# Roughness enhancement of the mean tunnel current

**Setting and conventions.** A conductive tip maps the tunnel current through an insulating gate film at fixed voltage.

- $t$ is the local film thickness. Equal areas carry equal weight, and $\langle\cdot\rangle$ is the area mean.
- $t$ has the Gaussian density $g(t)$ with mean $t_0$ and standard deviation $s>0$.
- Each area element conducts like a uniform film of its own thickness, and one tip reading belongs to one value of $t$.
- The local current density is $J(t)=J_0e^{-bt}$, with $b>0$. Both $J_0$ and $b$ are the same at every point.
- The contact area is the same at every point, so ratios of currents equal ratios of current densities.
- $p(x)=e^{-x^2/2}/\sqrt{2\pi}$ is the standard normal density and $P(x)=\int_{-\infty}^{x}p(y)\,dy$ its cumulative function. Hence $P(-x)=1-P(x)$.

Problems 2 to 5 let $g$ extend over all real $t$. Problem 6 removes the thicknesses $t\le0$ and finds when this matters.

## Problem 1: the decay constant

Electrons of one energy meet a film whose barrier top lies $\phi$ above that energy at the injecting face. The voltage drop across the film has magnitude $V$, with $0<qV<\phi$ and $q$ the elementary charge. The barrier falls linearly through the film, and the effective mass is $m$. Use the WKB exponent, with a prefactor that does not depend on $t$. Show that $\ln J$ is linear in $t$ at fixed $V$, and find $b$.

**Solution.** At depth $z$ the barrier lies $\phi-qVz/t$ above the electron energy. The decay rate of the wave function there is

$$\kappa(z)=\frac{\sqrt{2m(\phi-qVz/t)}}{\hbar}.$$

The WKB transmission is proportional to $\exp(-2\int_0^t\kappa\,dz)$. Put $x=z/t$ and $r=qV/\phi$:

$$2\int_0^t\kappa\,dz=t\,b_0\int_0^1\sqrt{1-rx}\,dx,\qquad b_0=\frac{2\sqrt{2m\phi}}{\hbar}.$$

The remaining integral does not contain $t$, so the exponent is $-bt$. An antiderivative of $\sqrt{1-rx}$ is $-\frac{2}{3r}(1-rx)^{3/2}$, which gives

$$b=b_0\,\frac{2\left[1-(1-r)^{3/2}\right]}{3r}.$$

- For $V\to0$ the fraction tends to 1, and $b\to b_0$.
- For every $x>0$ the integrand $\sqrt{1-rx}$ falls as $r$ rises. So $b$ falls as $V$ rises.

## Problem 2: the mean current

Find the ratio $G=\langle J\rangle/J(t_0)$.

**Solution.** Let $u=t-t_0$. Then

$$G=\langle e^{-bu}\rangle=\frac{1}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\left(-bu-\frac{u^2}{2s^2}\right)du.$$

Complete the square:

$$-bu-\frac{u^2}{2s^2}=-\frac{(u+bs^2)^2}{2s^2}+\frac{b^2s^2}{2}.$$

The shifted Gaussian integrates to $s\sqrt{2\pi}$, which leaves

$$\boxed{G=\frac{\langle J\rangle}{J(t_0)}=e^{b^2s^2/2}}$$

*Second route.* Expand $e^{-bu}$ in powers of $u$. The odd moments of $u$ vanish, and $\langle u^{2n}\rangle=(2n-1)!!\,s^{2n}$. Since $(2n-1)!!/(2n)!=1/(2^n n!)$,

$$G=\sum_{n=0}^{\infty}\frac{(2n-1)!!}{(2n)!}(bs)^{2n}=\sum_{n=0}^{\infty}\frac{1}{n!}\left(\frac{b^2s^2}{2}\right)^n=e^{b^2s^2/2}.$$

The mean may be taken term by term because $\langle e^{b|u|}\rangle$ is finite.

Two consequences:

- $G>1$: thin places gain more current than equally frequent thick places lose.
- $G$ depends on the product $bs$ and not on $t_0$. At fixed $s$ and $b$, $\ln\langle J\rangle$ therefore falls with $t_0$ at the same slope $-b$ as in a flat film.

## Problem 3: where the current flows

Weight each thickness by the current it carries. Find the weighted density $w(t)$, its mean $t_w$, the share of current from places thinner than $t_0$, and the area that carries the thinner half of the current.

**Solution.** The weighted density is

$$w(t)=\frac{e^{-bt}g(t)}{\langle e^{-bt}\rangle}.$$

The square completed in Problem 2 gives the numerator. The denominator cancels the constant factor:

$$w(t)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(t-t_0+bs^2)^2}{2s^2}\right].$$

So $w$ is a Gaussian of unchanged width $s$, with its centre moved to

$$\boxed{t_w=t_0-bs^2}$$

*Check by differentiation.* Since $\ln\langle e^{-bt}\rangle=-bt_0+b^2s^2/2$,

$$t_w=\frac{\langle te^{-bt}\rangle}{\langle e^{-bt}\rangle}=-\frac{\partial}{\partial b}\ln\langle e^{-bt}\rangle=t_0-bs^2.$$

*Share from below $t_0$.* The point $t_0$ lies $bs^2/s=bs$ standard deviations above the centre of $w$. The share is $P(bs)$.

*Area of the thinner half.* Half of the current flows where $t<t_w$. In the area density $g$, the point $t_w$ lies $bs$ standard deviations below the centre. These places cover the area fraction $P(-bs)$.

## Problem 4: reading a current map

(a) A flat film of thickness $t_{eq}$ passes the same mean current density as the rough film. Find $t_{eq}$.

(b) A noise-free map gives the standard deviation $\sigma_L$ of $\ln J$. Express $G$ and both thickness shifts through $\sigma_L$.

**Solution.** (a) Set $J_0e^{-bt_{eq}}=J_0e^{-bt_0+b^2s^2/2}$ and take logarithms:

$$t_{eq}=t_0-\frac{bs^2}{2}.$$

This is the midpoint between $t_w$ and $t_0$. The equivalent thickness and the current-weighted mean thickness are thus two different quantities.

(b) $\ln J=\ln J_0-bt$ is linear in $t$. It is Gaussian, with mean $\ln J(t_0)$ and standard deviation $\sigma_L=bs$. Because $J$ is monotonic in $t$, the median current density is $J(t_0)$. Therefore

$$G=\frac{\text{mean of }J}{\text{median of }J}=e^{\sigma_L^2/2},\qquad t_0-t_w=\frac{\sigma_L^2}{b},\qquad t_0-t_{eq}=\frac{\sigma_L^2}{2b}.$$

The map gives $G$ without a value of $b$. The thickness shifts need $b$ as well. On a decimal scale the spread is $\sigma_L/\ln10$ decades.

## Problem 5: how many pixels

A map has $N$ pixels whose thicknesses are independent draws from $g$. Find the relative standard error $\varepsilon$ of the mean current, and the $N$ needed for a chosen $\varepsilon$.

**Solution.** Replace $b$ by $2b$ in Problem 2:

$$\frac{\langle J^2\rangle}{J(t_0)^2}=\langle e^{-2bu}\rangle=e^{2b^2s^2}.$$

The square of the mean is $\langle J\rangle^2=J(t_0)^2e^{b^2s^2}$. The relative variance of one pixel is

$$\frac{\langle J^2\rangle-\langle J\rangle^2}{\langle J\rangle^2}=e^{b^2s^2}-1.$$

For independent pixels the variance of the mean is smaller by the factor $N$. Hence

$$\varepsilon=\sqrt{\frac{e^{b^2s^2}-1}{N}},\qquad N=\frac{e^{b^2s^2}-1}{\varepsilon^2}.$$

Rounding $N$ up to an integer meets the chosen error.

## Problem 6: the cut at zero thickness

Keep only $t>0$ and renormalise the density to $g(t)/P(t_0/s)$. Here $t_0$ and $s$ are the parameters of the Gaussian before the cut, and $J=J_0e^{-bt}$ is kept for all $t>0$. Find the new current ratio $G_c$ and the new current-weighted mean $t_c$. State when the results of Problems 2 and 3 survive.

**Solution.** *Ratio.* The integrand is that of Problem 2, namely $G$ times the Gaussian $w$ centred at $t_w$. The part of $w$ above zero has weight $P(t_w/s)$. So

$$G_c=e^{b^2s^2/2}\,\frac{P(t_w/s)}{P(t_0/s)},\qquad \frac{t_w}{s}=\frac{t_0}{s}-bs.$$

*Mean.* The current-weighted density is now $w(t)/P(t_w/s)$ on $t>0$. Since $(t-t_w)w=-s^2\,dw/dt$,

$$\int_0^\infty(t-t_w)\,w\,dt=s^2w(0)=s\,p(t_w/s).$$

Division by the weight $P(t_w/s)$ gives

$$t_c=t_w+s\,\frac{p(t_w/s)}{P(t_w/s)}.$$

*Condition for the ratio.* Because $t_w<t_0$ and $P(t_0/s)<1$,

$$P(t_w/s)<\frac{G_c}{G}<1,\qquad\text{so}\qquad 0<1-\frac{G_c}{G}<P(-t_w/s).$$

The bound $P(-t_w/s)$ is the negative-thickness tail of the **current-weighted** Gaussian. It exceeds the tail $P(-t_0/s)$ of the area Gaussian. A small area tail is therefore not sufficient. The error $G-G_c$ is below the fraction $\delta$ of $G$ if $P(-t_w/s)\le\delta$.

*Condition for the mean.* The correction $t_c-t_w$ is small against the shift $bs^2$ if

$$\frac{p(t_w/s)}{P(t_w/s)}\ll bs.$$

*Condition for the pixel number.* The second moment in Problem 5 has $2b$ in place of $b$. Its weighted Gaussian is centred at $t_0-2bs^2$, so the tail to check is $P(-(t_0-2bs^2)/s)$.

## Problem 7: hafnium oxide gate film on silicon

Treat a hafnium oxide gate film on silicon as a single-layer model barrier. The mean thickness is $t_0=$ 3 nm, the thickness deviation is $s=$ 0.2 nm, and the film voltage is $V=$ 1 V at every point. Assumed model parameters are the barrier $\phi=$ 2 eV and the effective mass $m=$ 0.2 $m_e$, with $m_e$ the free-electron mass. All results below belong to this model.

(a) Find $b$ and the enhancement $G$, and compare with the limit $V\to0$.

(b) Find the thicknesses $t_w$ and $t_{eq}$ and the current shares.

(c) Find the spread of the map in decades and the pixel number for $\varepsilon=$ 0.02.

(d) Test the cut at zero thickness. Repeat for rougher films with $s=$ 0.4 nm and $s=$ 0.8 nm.

**Solution.** (a) Here $r=qV/\phi=$ 0.500. The low-voltage constant is $b_0=$ 6.48 nm⁻¹, and Problem 1 gives

$$b=5.59\ \mathrm{nm^{-1}},\qquad bs=1.12.$$

The enhancement is

$$G=e^{b^2s^2/2}=1.87.$$

The rough film passes 1.87 times the current density of a flat film of thickness $t_0$. With $b_0$ in place of $b$ the factor is 2.32. Raising the voltage lowers $b$ and with it the enhancement.

(b) The current-weighted mean thickness lies $bs^2=$ 0.223 nm below $t_0$:

$$t_w=2.78\ \mathrm{nm},\qquad t_{eq}=2.89\ \mathrm{nm}.$$

A thickness computed from the mean current with the flat-film law is thus too small by $bs^2/2=$ 0.112 nm.

Places thinner than $t_0$ fill half of the area and carry the fraction $P(bs)=$ 0.868 of the current. The thinner half of the current flows through the area fraction $P(-bs)=$ 0.132.

(c) The map has $\sigma_L=bs$, which is 0.485 decades. The relative variance of one pixel is $e^{b^2s^2}-1=$ 2.48. The chosen error needs $N=$ 6209 independent pixels, rounded up.

(d) The quantities of Problem 6 at the same $t_0$ and $b$ are:

| $s$ (nm) | $bs$ | $G$ | $t_w$ (nm) | area tail $P(-t_0/s)$ | current tail $P(-t_w/s)$ | $G_c$ | $t_c$ (nm) |
|---|---|---|---|---|---|---|---|
| 0.2 | 1.12 | 1.87 | 2.78 | 3.67 × 10⁻⁵¹ | 4.02 × 10⁻⁴⁴ | 1.87 | 2.78 |
| 0.4 | 2.23 | 12.1 | 2.11 | 3.19 × 10⁻¹⁴ | 6.98 × 10⁻⁸ | 12.1 | 2.11 |
| 0.8 | 4.47 | 2.17 × 10⁴ | −0.575 | 8.84 × 10⁻⁵ | 0.764 | 5120 | 0.469 |

- **First row.** The current tail bounds $(G-G_c)/G$ and is below one millionth. The second-moment tail, 1.27 × 10⁻³⁷, is also below one millionth, so the pixel number stands.
- **Second row.** The current tail is still below one millionth, and so is $(G-G_c)/G$.
- **Third row.** The area tail is below one thousandth, yet more than half of the current in the uncut formula comes from negative thicknesses. The formula $t_0-bs^2$ gives a negative mean thickness, while the cut density gives a positive one. Here $G_c$ and $t_c$ replace $G$ and $t_w$.

The enhancement $G$ of the full Gaussian exceeds the cut result $G_c$ visibly only for rough films, as the plot of both against $s$ shows for fixed $t_0=$ 3 nm and $b=$ 5.59 nm⁻¹. The curves coincide at small $s$ and then separate; at $s=$ 0.8 nm, $G$ is 4.23 times $G_c$.

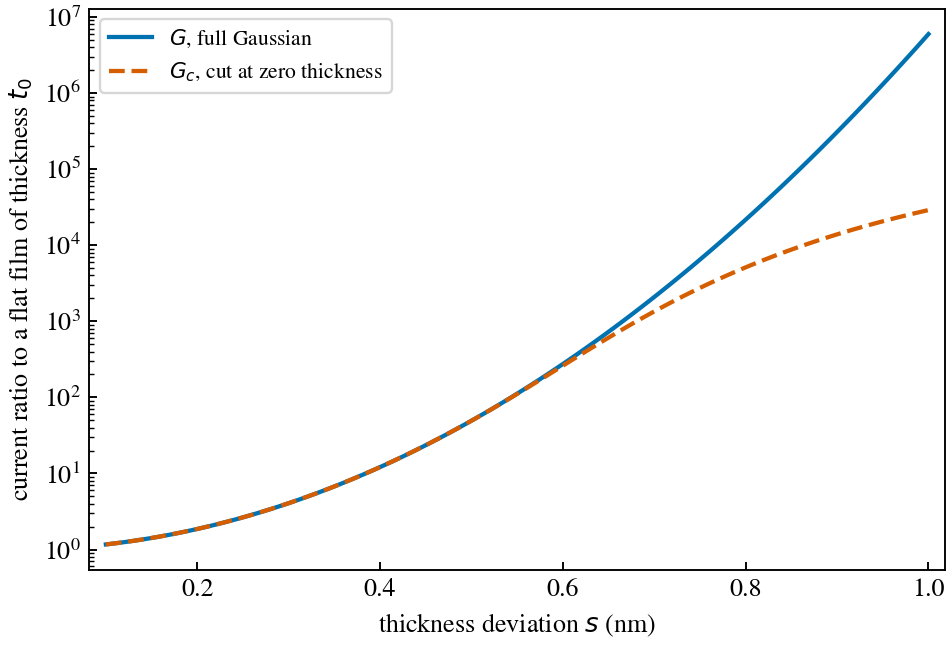

For the film with $s=$ 0.2 nm the result is therefore an enhancement of 1.87 and a current-weighted mean thickness of 2.78 nm.